An electron is to fly past a hydrogen atom at a distance of $b = 60\,a_0$ and lift it from 1s to 2p. You may set the electron's energy $E$. Which setting gives the largest excitation probability $P$ per pass, and how accurately must it be held? The curves come from a first-order, nonrelativistic dipole model with a straight path; their height is $Y = 2\pi b^2EP$.

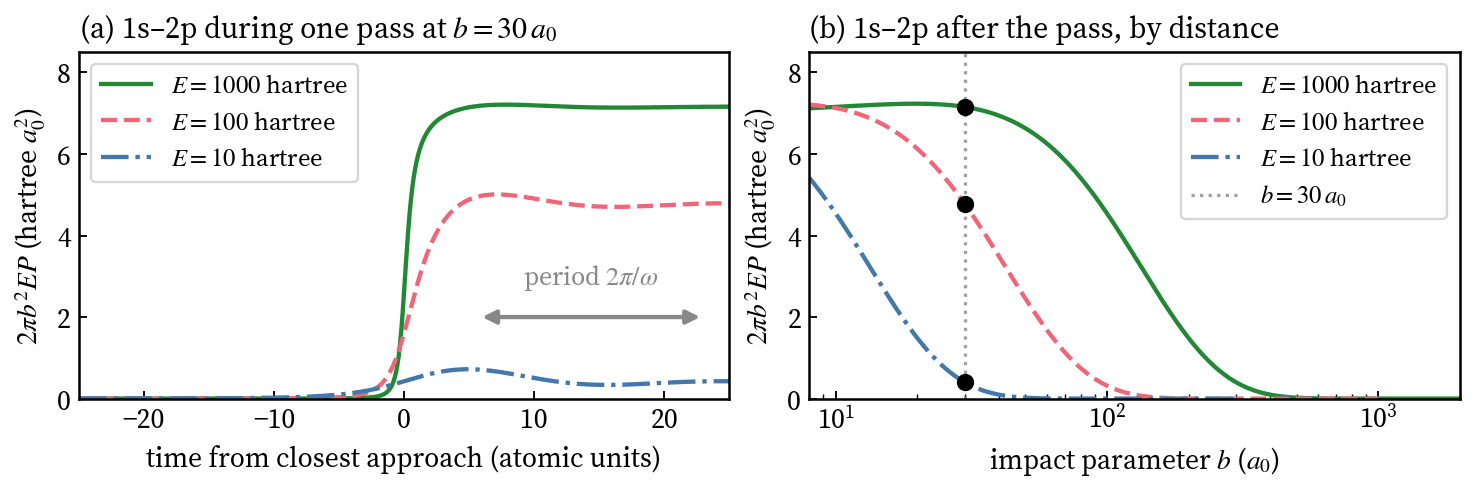

**The law.** In panel (b), the three curves are one shape, shifted sideways by $\sqrt{10}$ for each tenfold step in energy. $Y$ depends only on $b/\sqrt{E}$, which compares the passage time with the atom's period $2\pi/\omega$. Panel (a) shows why that matters: the green curve makes its rise in a small part of a period, so the contributions to the excitation amplitude add up. The blue pass is spread over much of a period; its contributions largely cancel, and the curve never reaches even 1.

**The trade.** At fixed $b$, $P\propto Y/E$. A faster electron raises $Y$ but pays through $1/E$. The dashed 100-hartree curve is enough to find the balance. Energy $E$ at $60\,a_0$ has the same $Y$ as 100 hartree at

$$b' = 60\,a_0\sqrt{\frac{100\ \text{hartree}}{E}},$$

so $P\propto b'^2\,Y(b')$.

Read the dashed curve at the small ticks for 40, 50, 60 and 70 $a_0$, and multiply each height by $b'^2$. The product has a broad top between the middle two ticks. Taking $b' = 55\,a_0$ gives

$$E = 100\left(\frac{60}{55}\right)^2 \approx 120\ \text{hartree}.$$

**Choice and margin.** Set 120 hartree. The outer ticks, 70 and $40\,a_0$, correspond to about 73 and 225 hartree, and your products there should be only some 10–15% below the top. The energy may therefore fall by a factor of 1.6 or rise by 1.9 at that modest cost.

**A new case.** Move the atom to $30\,a_0$. Keeping $b/\sqrt{E}$ fixed makes the best energy scale as $b^2$, so set 30 hartree. With $Y$ unchanged, the best $P$ scales as $1/b^4$: half the distance gives sixteen times the probability, with a slower electron.